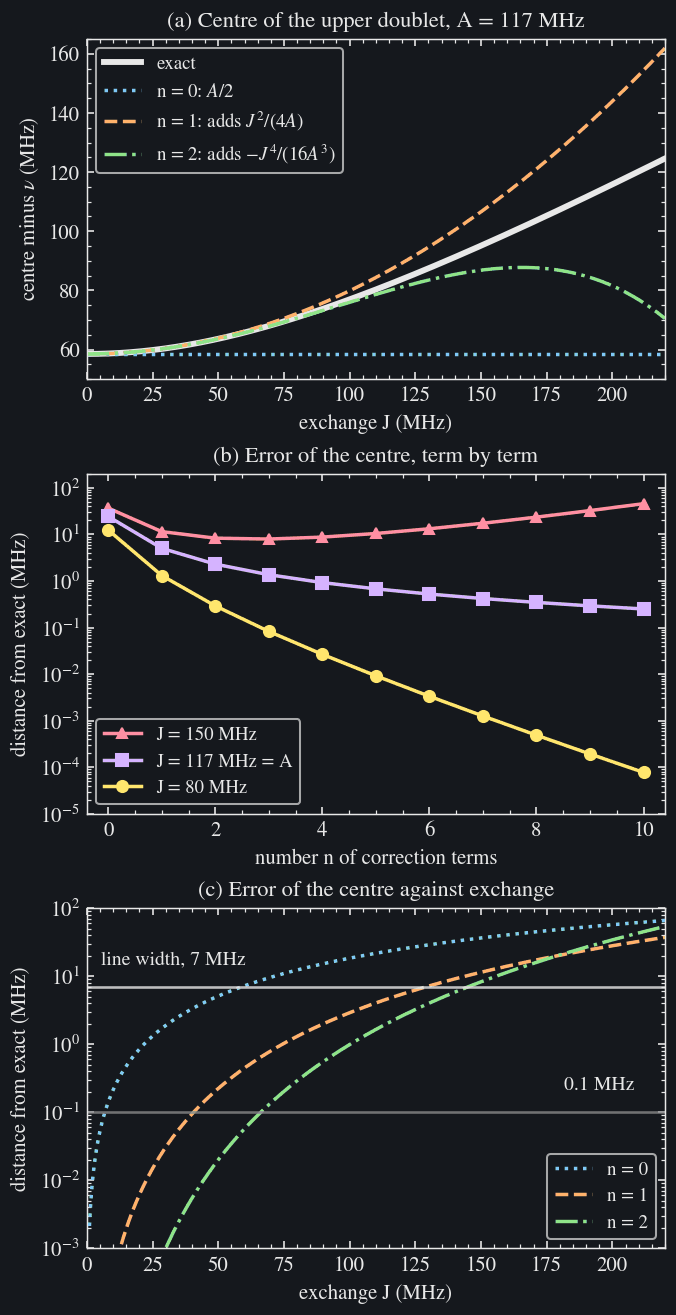

**Range of the expansion in weak exchange.** Two phosphorus donors in silicon with opposite nuclear spins give two electron-resonance doublets, placed symmetrically about the electron Zeeman frequency $\nu$. In the strong-field model, the upper doublet is centred at $\tfrac12\sqrt{A^2+J^2}$ above $\nu$, where $A$ is the hyperfine constant (here a typical 117 MHz) and $J$ the exchange, both in frequency units. For weak exchange this is commonly shortened to

$$\frac{A}{2}+\frac{J^2}{4A}.$$

How far the short form reaches depends on the accuracy required. In panel (c), the dashed curve meets the 0.1 MHz line near $J=40$ MHz, about a third of $A$. It meets the 7 MHz line width just below 130 MHz, already beyond $J=A$. The first limit can be predicted from the next term of the series: setting $J^4/(16A^3)$ equal to the tolerance $\delta$ gives

$$J\approx(16A^3\delta)^{1/4},$$

or 40 MHz for $\delta=0.1$ MHz. For the line width the same rule gives only 116 MHz. It is cautious because the terms alternate in sign, so the following one cancels part of the error.

Further terms extend the range only so far. The full series converges for $J\le A$, and at equality it does so slowly, as the squares in panel (b) show. For $J=150$ MHz the triangles sink to about 8 MHz and then climb, so no truncation shown there brings the error within the line width. In panel (c), the second correction moves the line-width limit only to about 145 MHz, where the dash-dotted curve meets the 7 MHz line. For larger exchange, the square root itself is the practical formula.

These errors are measured against the strong-field model. At 1.4 T, the hyperfine flip-flops it omits raise all the lines by about 0.09 MHz, so work at the 0.1 MHz level must include that shift as well.